# Excess La in LaNiO₃: spacing of the extra LaO planes

**Setup.** I grow a La-rich nickelate film with cation ratio La/Ni $=1+d$, where $0<d\le 1$. I assume that all the La excess sits in complete extra LaO planes parallel to the surface. When these planes are equally spaced, the film is a Ruddlesden-Popper phase

$$A_{n+1}B_nO_{3n+1},\qquad A=\mathrm{La},\; B=\mathrm{Ni}.$$

One repeat of the stack is AO–BO₂–AO–BO₂–…–BO₂–AO, with $n$ BO₂ planes and $n+1$ AO planes. The next repeat starts with AO again, so two AO planes meet at each junction.

**Heights.** A perovskite layer (one AO plane plus one BO₂ plane) has height $a_p$. An extra AO plane adds $h$. Both are taken as independent of $n$. I count whole repeats, so the AO plane that closes the topmost repeat is included with its $h$.

**Model film.** The excess is $d=$ 0.1 and the film holds $N=$ 110 NiO₂ planes. The heights are assumed parameters: $a_p=$ 0.38 nm and $h=$ 0.25 nm. The lengths below therefore belong to this model.

I want $n$, the distance between extra planes, and the mean film height per NiO₂ plane.

## First attempt (wrong)

**This attempt contains an error, and its result is wrong.** I keep it here to locate the fault.

1. A block of $n$ BO₂ planes has $n-1$ AO planes between them. I call these the regular AO planes.
2. Each block brings one extra AO plane. The excess is one extra plane per $n-1$ regular ones:
$$d=\frac{1}{n-1}.$$
3. Solving for $n$ gives
$$n_{\text{wrong}}=1+\frac1d .$$
4. A repeat has height $na_p+h$ and contains $n$ BO₂ planes. The mean height per BO₂ plane is then
$$g_{\text{wrong}}=a_p+\frac{h}{n_{\text{wrong}}}=a_p+\frac{d}{1+d}\,h .$$

For my film this gives $n_{\text{wrong}}=$ 11, a distance of 4.43 nm between extra planes, and a mean height of 0.4027 nm per NiO₂ plane. The whole film would be 44.30 nm high.

## The symptom

I put $n_{\text{wrong}}$ back into the chemical formula. The cation ratio should come out as the $1+d$ that I started from. Instead,

$$\frac{n_{\text{wrong}}+1}{n_{\text{wrong}}}=1+\frac{1}{1+1/d}=1+\frac{d}{1+d}.$$

This is smaller than $1+d$ for every $d>0$. For my film it is 1.091, whereas I supplied 1.100. Per Ni atom, the missing La amounts to

$$d-\frac{d}{1+d}=\frac{d^2}{1+d}.$$

The end point $d=1$ shows the same fault without any decimals. Two La per Ni should give $A_2BO_4$, which is $n=1$. The attempt gives $n=2$, hence $A_3B_2O_7$, with 3/2 La per Ni.

## The faulty line

The fault is in step 2, $d=1/(n-1)$. Two things went wrong there.

- **The denominator.** The ratio A/B $=1+d$ defines $d$ as excess A per B. The denominator has to be the number of BO₂ planes, $n$. I used the number of inner AO planes, $n-1$.
- **The count of AO planes.** A repeat has $n-1$ inner AO planes and two outer ones, $n+1$ in total. Step 2 has $n-1$ regular planes and one extra, $n$ in total. With $n$ BO₂ planes, such a block would have A/B $=1$ and no excess at all.

One of the two outer planes belongs to the stoichiometric perovskite, and the other is the excess. I had dropped the first of them.

## Mended derivation

**Composition.** I compare planes of the same in-plane cell area, with one A per AO plane and one B per BO₂ plane in each cell. One repeat then gives

$$1+d=\frac{n+1}{n}=1+\frac1n
\quad\Longrightarrow\quad
\boxed{\,n=\frac1d\,}.$$

The oxygen count agrees with this. The $n$ perovskite units carry $3n$ O and the extra AO plane carries one, which makes $3n+1$. Per Ni atom the film is $\mathrm{La}_{1+d}\mathrm{NiO}_{3+d}$.

Equally spaced extra planes need an integer $n$, so $1/d$ must then be an integer. For my film $n=$ 10, and the phase is $\mathrm{La}_{11}\mathrm{Ni}_{10}\mathrm{O}_{31}$.

**Distance between extra planes.** One repeat contains $n$ perovskite layers and one extra plane:

$$P=na_p+h=\frac{a_p}{d}+h .$$

**Mean height.** I divide the repeat height by its $n$ BO₂ planes:

$$\boxed{\,g=\frac{P}{n}=a_p+d\,h\,}.$$

For my film $P=$ 4.05 nm and $g=$ 0.4050 nm. The total height is 44.55 nm.

The plot below shows the mean height $g$ per NiO₂ plane against the excess $d$, together with $g_{\text{wrong}}$ from the first attempt, for fixed $a_p=$ 0.38 nm and $h=$ 0.25 nm. The correct height rises along a straight line. The faulty one bends away below it, and the gap widens all the way to $d=1$.

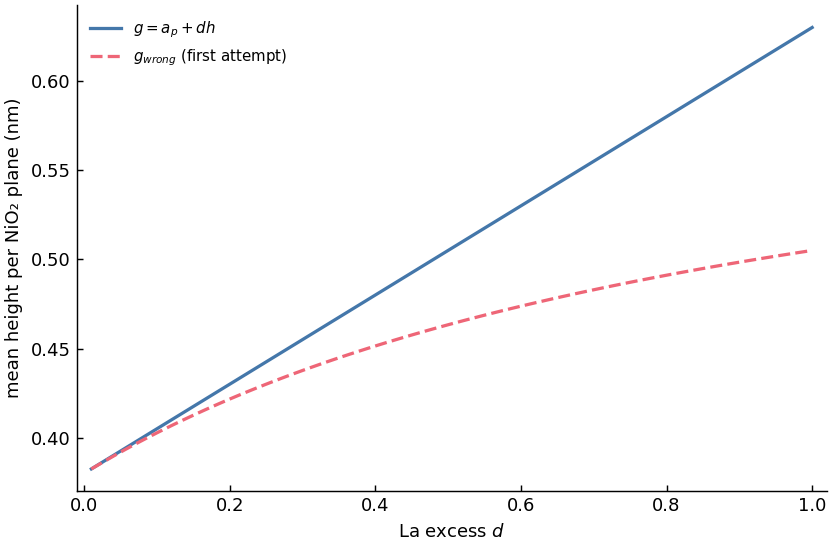

**What the height does not need.** Let a film have $N$ BO₂ planes and $N_x$ extra AO planes in any order. It has $N+N_x$ AO planes, so $d=N_x/N$. Its height is $Na_p+N_xh$, and division by $N$ gives $a_p+dh$ again. The height law therefore holds for irregular spacings too, and a height measurement alone cannot tell ordered from disordered extra planes.

**When $1/d$ is not an integer.** The number of BO₂ planes per block, averaged over the blocks, is $N/N_x=1/d$. With $d=$ 0.3 the average is 3.33. If the film is built from blocks with $n=3$ and $n=4$, and $f$ is the fraction of blocks with $n=4$, then

$$3(1-f)+4f=\frac1d\quad\Longrightarrow\quad f=\frac1d-3,$$

which is 0.333 here. The faulty count would shift the average up by one and call for blocks with $n=4$ and $n=5$ in its place.

## Size of the error

**In the spacing.** The faulty $n$ is too large by one for every $d$, a relative error of $d$. The predicted distance between extra planes is too large by one perovskite layer:

$$P_{\text{wrong}}-P=a_p .$$

In my film that is 0.380 nm on a distance of 4.05 nm, or 9.38 percent.

**In the height.** The faulty mean height is too small by

$$g-g_{\text{wrong}}=dh-\frac{d}{1+d}h=\frac{d^2}{1+d}\,h .$$

For small $d$ this approaches $d^2h$. Over the $N$ NiO₂ planes of my film it adds up to 0.250 nm, which is the height of one extra LaO plane. The plane count says the same: $Nd=$ 11 extra planes are present, and the attempt finds $N/n_{\text{wrong}}=$ 10.

The same comparison for other compositions, with the same assumed $h$:

| $d$ | $n=1/d$ | faulty $n$ | La/Ni from faulty $n$ | height missing per NiO₂ plane (pm) |
|---|---|---|---|---|
| 0.05 | 20 | 21 | 1.048 | 0.595 |
| 0.10 | 10 | 11 | 1.091 | 2.27 |
| 0.25 | 4 | 5 | 1.200 | 12.5 |
| 0.50 | 2 | 3 | 1.333 | 41.7 |
| 1.00 | 1 | 2 | 1.500 | 125 |

**In diffraction.** I take specular single scattering from $M=Nd$ identical repeats. The momentum transfer $Q$ is along the surface normal, so lateral shifts between blocks drop out. The repeats contribute the intensity factor

$$\left|\sum_{m=0}^{M-1}e^{iQPm}\right|^2=\frac{\sin^2(MQP/2)}{\sin^2(QP/2)},$$

with principal maxima of height $M^2$ at $Q=2\pi k/P$ for integer $k$. The first one above $Q=0$ lies at 1.55 nm⁻¹. The faulty spacing puts it at 1.42 nm⁻¹. At that faulty position the factor is 0.00363 of its maximum $M^2$.

**In the flux correction.** Suppose I use the film height to correct the La flux. I assume that all arriving La and Ni is incorporated, so that La/Ni follows the flux ratio, and I keep the Ni flux fixed. The height gives $(g-a_p)/h=d$. Read through the faulty height formula, the same height gives an inferred excess $d'$:

$$\frac{d'}{1+d'}=d\quad\Longrightarrow\quad d'=\frac{d}{1-d}\qquad(d<1).$$

For my film $d'=$ 0.111, against the true 0.1. I would then divide the La flux by $1+d'$. The next film would have

$$\frac{\mathrm{La}}{\mathrm{Ni}}=\frac{1+d}{1+d'}=(1+d)(1-d)=1-d^2,$$

which is 0.9900. The faulty count turns a La-rich film into a La-poor one. With $n=1/d$ and $g=a_p+dh$, I divide by $1+d$ and the ratio becomes 1.